\section*{Inconsistency of the periodogram and the radiometer equation}

\subsection*{Premises and conventions}

A real noise signal is sampled at intervals $\Delta$, giving values $x_j$. Angle brackets denote ensemble averages. The relative error of an estimate is its standard deviation $\sigma$ divided by its mean.

\textbf{P1.} The $x_j$ are stationary and jointly Gaussian, with zero mean and covariance $C_m=\langle x_{j+m}x_j\rangle=C_{-m}$.

\textbf{P2.} Correlations decay fast enough that
\begin{equation}
M=2\Delta^2\sum_{m=-\infty}^{\infty}|m|\,|C_m|<\infty .
\end{equation}

The one-sided spectrum of the sampled signal, up to the Nyquist frequency $f_{\rm Ny}=1/(2\Delta)$, is
\begin{equation}
S(f)=2\Delta\sum_{m=-\infty}^{\infty}C_m e^{-2\pi i f m\Delta},
\qquad \int_0^{f_{\rm Ny}}S(f)\,df=C_0 .
\end{equation}
By P2 the series converges uniformly, so $S$ is continuous and bounded.

\textbf{P3.} $S(f)>0$ at the frequencies considered.

A segment has $N$ samples and duration $T=N\Delta$. Its Fourier amplitudes and its periodogram at $f_n=n/T$ are
\begin{equation}
a_n=\sqrt{\frac{2\Delta}{N}}\sum_{j=0}^{N-1}x_j e^{-i\theta_n j},
\qquad \theta_n=\frac{2\pi n}{N},
\qquad P_n=|a_n|^2 .
\end{equation}
Write $S_n=S(f_n)$, and call bin $n$ \emph{interior} if $0<n<N/2$. The limit $T\to\infty$ is taken at fixed $\Delta$, with $n$ chosen so that $f_n\to f$. An estimate is \emph{consistent} if it converges in probability to the quantity estimated.

\subsection*{1. Covariance of the amplitudes}

Insert the definition of $a_n$ and label each pair of samples by one index $l$ and the lag $m$:
\begin{equation}
\langle a_n a_{n'}^*\rangle=\frac{2\Delta}{N}\sum_m C_m e^{-i\theta_n m}
\sum_l e^{-i(\theta_n-\theta_{n'})l}.
\end{equation}
The inner sum runs over those $l$ for which both $l$ and $l+m$ lie in $0,\dots,N-1$. Extending it to all $l=0,\dots,N-1$ adds at most $|m|$ terms of modulus one. The extended sum is geometric: it equals $N$ if $n\equiv n'$ modulo $N$, and zero otherwise. For interior bins, therefore,
\begin{equation}\label{eq:cov}
\bigl|\langle a_n a_{n'}^*\rangle-S_n\delta_{nn'}\bigr|
\le\frac{2\Delta}{N}\sum_m|m|\,|C_m|=\frac{M}{T}\equiv\epsilon .
\end{equation}
The signal is real, so $a_{n'}=a_{-n'}^*$ and the same argument applies with $n'$ replaced by $-n'$. Interior bins have $0<n+n'<N$, so the extended sum vanishes and
\begin{equation}\label{eq:pseudo}
|\langle a_n a_{n'}\rangle|\le\epsilon .
\end{equation}
Setting $n'=n$ in \eqref{eq:cov} gives $|\langle P_n\rangle-S_n|\le M/T$. The periodogram is asymptotically unbiased.

\subsection*{2. Variance at finite $T$}

The amplitudes are linear in the $x_j$, hence jointly Gaussian with zero mean. By the Isserlis--Wick theorem, $\langle a_n a_n^* a_{n'}a_{n'}^*\rangle$ is the sum of three pairings. One of them is $\langle P_n\rangle\langle P_{n'}\rangle$, and the other two give
\begin{equation}\label{eq:wick}
\mathrm{Cov}(P_n,P_{n'})=|\langle a_n a_{n'}^*\rangle|^2+|\langle a_n a_{n'}\rangle|^2 .
\end{equation}
In particular,
\begin{equation}
\mathrm{Var}\,P_n=\langle P_n\rangle^2+|\langle a_n^2\rangle|^2 .
\end{equation}
The relative error is thus at least one for every $T$. For an interior bin the last term is at most $\epsilon^2$, and the relative error tends to one.

At $n=0$, and at $n=N/2$ for even $N$, the amplitude is real. Then $\langle a_n^2\rangle=\langle P_n\rangle$ and the relative error is $\sqrt2$. These two bins are excluded from here on.

\subsection*{3. The exponential law}

Write $a_n=u+iw$ with $u$ and $w$ real. Then
\begin{equation}
\langle u^2\rangle+\langle w^2\rangle=\langle P_n\rangle,\qquad
\langle u^2\rangle-\langle w^2\rangle+2i\langle uw\rangle=\langle a_n^2\rangle .
\end{equation}
By \eqref{eq:cov} and \eqref{eq:pseudo}, both variances tend to $S/2$, where $S=S(f)$, and $\langle uw\rangle\to0$. The characteristic function of a zero-mean Gaussian vector is continuous in its covariance matrix, so $(u,w)$ converges in distribution to the density
\begin{equation}
p(u,w)=\frac{1}{\pi S}\,e^{-(u^2+w^2)/S}.
\end{equation}
Put $u+iw=\sqrt P\,e^{i\varphi}$, so that $du\,dw=\tfrac12\,dP\,d\varphi$. Integration over $\varphi$ gives
\begin{equation}\label{eq:exp}
p(P)=\frac1S\,e^{-P/S},\qquad P\ge0 .
\end{equation}
This law has $\langle P\rangle=S$ and $\langle P^2\rangle=2S^2$, so $\sigma_P=S$. It does not contain $T$. For a tolerance $0<\eta<1$,
\begin{equation}\label{eq:prob}
\mathrm{Prob}\bigl(|P_n/S-1|<\eta\bigr)\to\int_{1-\eta}^{1+\eta}e^{-z}\,dz=\frac{2\sinh\eta}{e}<1 .
\end{equation}
Consistency would require this probability to tend to one. \emph{The periodogram is inconsistent.}

Covariances between different interior bins also vanish in the limit, and uncorrelated jointly Gaussian variables are independent. Any fixed number of distinct bins therefore become independent. A longer segment supplies more bins, each with the same relative scatter.

\subsection*{4. Averaging over segments}

Cut a record of duration $\tau=KT$ into $K$ non-overlapping segments, with periodograms $P_n^{(k)}$, and define
\begin{equation}
\bar P_n=\frac1K\sum_{k=1}^{K}P_n^{(k)},\qquad G_n=\frac{\bar P_n}{S_n}.
\end{equation}
A pair of samples from two different segments straddles the end of the earlier segment, so a lag $m$ occurs at most $|m|$ times among such pairs. Both kinds of covariance between amplitudes of different segments are then bounded by $\epsilon$, as in \eqref{eq:cov} and \eqref{eq:pseudo}. The segments become independent as $T\to\infty$ at fixed $K$.

In this limit $z=KG_n$ is a sum of $K$ independent exponential variables of unit mean. Its density is $q_K(z)=z^{K-1}e^{-z}/(K-1)!$. This holds for $K=1$ by \eqref{eq:exp}, and convolution supplies the induction step:
\begin{equation}
\int_0^z q_K(z')\,e^{-(z-z')}\,dz'=\frac{z^K e^{-z}}{K!}=q_{K+1}(z).
\end{equation}
Rescaling to $G=z/K$ and using Euler's integral for $\Gamma$ gives
\begin{equation}\label{eq:gamma}
p(G)=\frac{K^K G^{K-1}e^{-KG}}{\Gamma(K)},\qquad
\langle G^s\rangle=\frac{\Gamma(K+s)}{K^s\,\Gamma(K)}\quad(s>-K).
\end{equation}
Thus $\langle G\rangle=1$ and $\langle G^2\rangle=1+1/K$, so
\begin{equation}\label{eq:seg}
\frac{\sigma_{\bar P}}{S}=\frac{1}{\sqrt K}.
\end{equation}
Chebyshev's inequality gives $\mathrm{Prob}(|G-1|\ge\eta)\le1/(K\eta^2)$. The average is therefore consistent when first $T\to\infty$ and then $K\to\infty$. At fixed $\tau$, the smaller error comes with a wider bin spacing, $1/T=K/\tau$.

\subsection*{5. Band power}

Take a band $f_a\le f_n<f_b$ with $0<f_a<f_b<f_{\rm Ny}$ and with edges at multiples of $1/T$. Its width is $B=f_b-f_a$, and it holds $L=BT$ bins. Estimate the power in it by
\begin{equation}
W=\frac1T\sum_{n}\bar P_n=\frac1\tau\sum_{k,n}P_n^{(k)}.
\end{equation}
Let $T\to\infty$ at fixed band and fixed $K$. By \eqref{eq:cov}, $\langle W\rangle$ differs from the Riemann sum $T^{-1}\sum_n S_n$ by at most $B\epsilon$, so it tends to $\int S\,df$ over the band.

The number of terms grows with $T$, so their covariances must be summed before the limit is taken. Equation \eqref{eq:wick} holds for amplitudes of different segments as well. There are fewer than $(KL)^2$ off-diagonal terms, each at most $2\epsilon^2$. Their contribution to $\tau\,\mathrm{Var}\,W$ is at most
\begin{equation}
\frac{2(KL)^2\epsilon^2}{\tau}=\frac{2KB^2M^2}{T}\to0 .
\end{equation}
Each of the $KL$ diagonal terms is $S_n^2+O(\epsilon)$, uniformly in $n$. Hence
\begin{equation}
\tau\,\mathrm{Var}\,W=\frac1T\sum_n S_n^2+O(1/T)\to\int_{f_a}^{f_b}S^2\,df .
\end{equation}
Divide by $\tau\langle W\rangle^2$ and take the root. With $\simeq$ meaning that the ratio of the two sides tends to one,
\begin{equation}\label{eq:band}
\frac{\sigma_W}{\langle W\rangle}\simeq\frac{1}{\sqrt{B_{\rm eff}\,\tau}},\qquad
B_{\rm eff}=\frac{\bigl(\int_{f_a}^{f_b}S\,df\bigr)^2}{\int_{f_a}^{f_b}S^2\,df}.
\end{equation}
The Cauchy--Schwarz inequality gives $B_{\rm eff}\le B$, with equality if and only if $S$ is constant across the band. For a flat spectrum we obtain the \emph{radiometer equation}
\begin{equation}\label{eq:radio}
\boxed{\;\frac{\sigma_W}{\langle W\rangle}\simeq\frac{1}{\sqrt{B\tau}}\;}
\end{equation}
Here $B\tau=KL$ counts the periodogram values averaged. The result does not depend on how $\tau$ is split into $K$ and $T$.

For $S\propto1/f$, put $\rho=f_b/f_a$. The two integrals in \eqref{eq:band} give
\begin{equation}\label{eq:beff}
B_{\rm eff}=\frac{\ln^2\rho}{1/f_a-1/f_b}=B\,\frac{\rho\ln^2\rho}{(\rho-1)^2}.
\end{equation}

\subsection*{6. Error of a fitted exponent}

\textbf{P4.} Within the band, $S=A\,(f/f_a)^{-\alpha}$, and the $G_n$ are taken to follow their limit law: they are independent, with density \eqref{eq:gamma}. Outside the band $S$ is continued so that P2 holds.

Put $\xi_n=\ln(f_n/f_a)$ and $y_n=\ln(\bar P_n/S_*)$, where $S_*$ is a fixed unit of spectral density. Then
\begin{equation}
y_n=\ln(A/S_*)-\alpha\,\xi_n+\ln G_n .
\end{equation}
The cumulant generating function of $\ln G$ is $\ln\langle G^s\rangle$. Differentiate it once and twice at $s=0$, using \eqref{eq:gamma} and $\psi=\Gamma'/\Gamma$:
\begin{equation}
\langle\ln G\rangle=\psi(K)-\ln K,\qquad \mathrm{Var}\ln G=\psi'(K).
\end{equation}
Both are the same in every bin. With $\bar\xi$ the mean of the $\xi_n$, an unweighted least-squares line gives
\begin{equation}
\hat\alpha=-\frac1D\sum_n(\xi_n-\bar\xi)\,y_n
=\alpha-\frac1D\sum_n(\xi_n-\bar\xi)\ln G_n,
\qquad D=\sum_n(\xi_n-\bar\xi)^2 .
\end{equation}
Since $\sum_n(\xi_n-\bar\xi)=0$, the offset $\langle\ln G\rangle$ drops out of the slope. Independence then gives
\begin{equation}\label{eq:slope}
\langle\hat\alpha\rangle=\alpha,\qquad \sigma_\alpha^2=\frac{\psi'(K)}{D}.
\end{equation}
The offset remains in the intercept. The geometric mean of the fitted amplitude is therefore $b_KA$, with $b_K=e^{\psi(K)}/K$.

For many bins, $D/L$ tends to the variance $v$ of $\xi=\ln(f/f_a)$ with $f$ uniform on the band. Integration by parts gives the band averages
\begin{equation}
\overline{\xi}=\frac{\rho\ln\rho}{\rho-1}-1,\qquad
\overline{\xi^2}=\frac{\rho\ln^2\rho-2\rho\ln\rho}{\rho-1}+2 .
\end{equation}
Subtract the square of the first from the second, and use $L=B\tau/K$:
\begin{equation}\label{eq:alpha}
\sigma_\alpha\simeq\sqrt{\frac{K\psi'(K)}{v\,B\tau}},\qquad
v=1-\frac{\rho\ln^2\rho}{(\rho-1)^2}.
\end{equation}
The series $\psi'(K)=\sum_{j\ge0}(K+j)^{-2}$ gives $K\psi'(K)=\pi^2/6$ at $K=1$. Comparing the series with an integral gives $1<K\psi'(K)<1+1/K$. In the many-bin limit $L=B\tau/K\to\infty$ at fixed $K$, the ratio of $\sigma_\alpha$ for the uncut record to that for the same record averaged over $K$ segments tends to $\pi/\sqrt{6K\psi'(K)}$. This limiting ratio approaches $\pi/\sqrt6$ for large $K$.

\subsection*{7. Illustration: $1/f$ noise of a thin Au film}

Model the voltage noise of a thin Au film carrying a constant current as a signal obeying P1--P4, with an assumed exponent $\alpha$ of 1. The numbers below are this model's, evaluated from the limit formulas. The amplitude $A$ cancels from all of them.

Sample every 1 ms, so that the Nyquist frequency is 500 Hz. Record for 100 s, which makes 25 segments of 4 s. Fit from 10 Hz to 100 Hz, a band holding 360 bins of one segment. Equations \eqref{eq:beff} and \eqref{eq:alpha} give an effective bandwidth of 58.9 Hz and a value of $v$ of 0.345.

The table lists the relative error of one bin from \eqref{eq:seg}, that of the band power from \eqref{eq:band}, the exponent error from \eqref{eq:alpha}, and the amplitude factor.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Analysis & $K$ & $\tau$ (s) & bin (\%) & band (\%) & $\sigma_\alpha$ & $b_K$\\
\hline
One segment & 1 & 4 & 100 & 6.51 & 0.115 & 0.561 \\
Whole record, uncut & 1 & 100 & 100 & 1.30 & 0.0230 & 0.561 \\
Segments averaged & 25 & 100 & 20 & 1.30 & 0.0181 & 0.980 \\
\hline
\end{tabular}
\end{center}

The longer uncut record reduces the errors of the band power and of the exponent, and leaves that of a single bin unchanged. By \eqref{eq:prob}, a bin of either unaveraged periodogram lies within 10\% of the true spectrum with probability 7.37\%.

For a flat spectrum in the same band, the radiometer equation \eqref{eq:radio} gives 1.05\% over the whole record. The $1/f$ spectrum gives the larger value 1.30\% because $B_{\rm eff}<B$.

Which estimates improve as the record grows longer? The plot shows the limiting relative errors against $\tau$, with the segment length held at $T$ = 4 s for the average and the band fixed from 10 Hz to 100 Hz. One bin of the uncut record stays at 100\%, while the segment average and the band power both improve as $\tau^{-1/2}$, the band error for the $1/f$ spectrum lying above the radiometer equation by the constant factor $\sqrt{B/B_{\rm eff}}$ = 1.24.

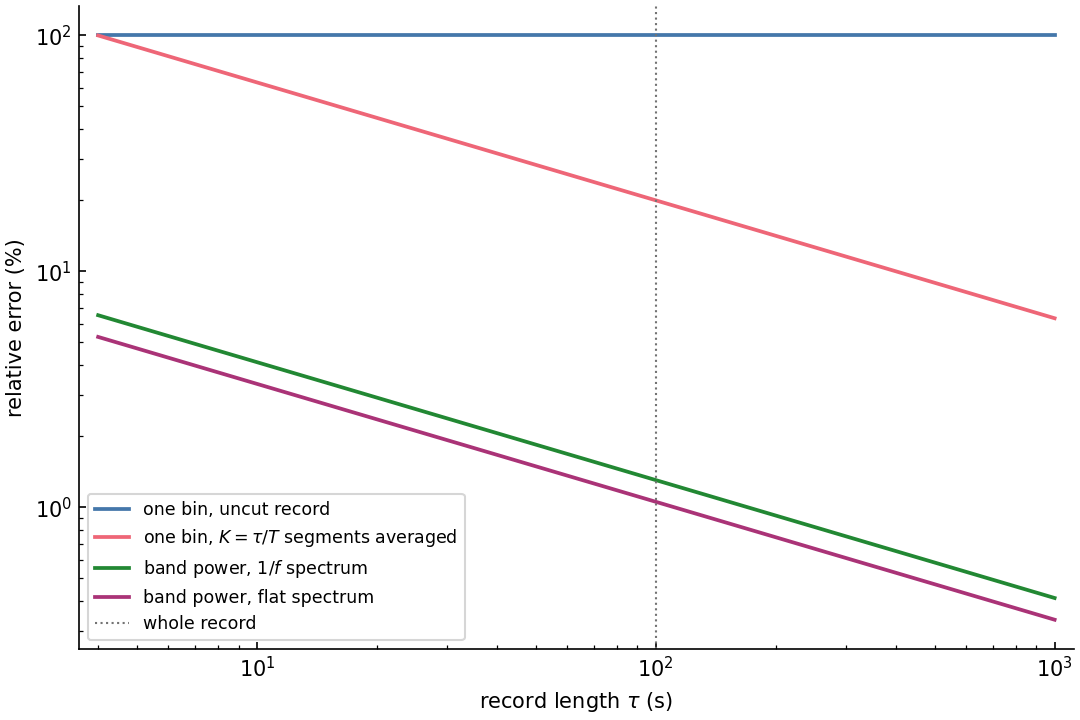

Averaging the segments determines the exponent with a standard deviation of 0.0181; the discrete sum in \eqref{eq:slope} gives 0.0180. In the many-bin limit $D/L\to v$, since $K\psi'(K)>1$, reducing the $\sigma_\alpha$ of \eqref{eq:alpha} to 0.01 in this band requires $\tau>1/(vB\sigma_\alpha^2)$, a record longer than 322 s.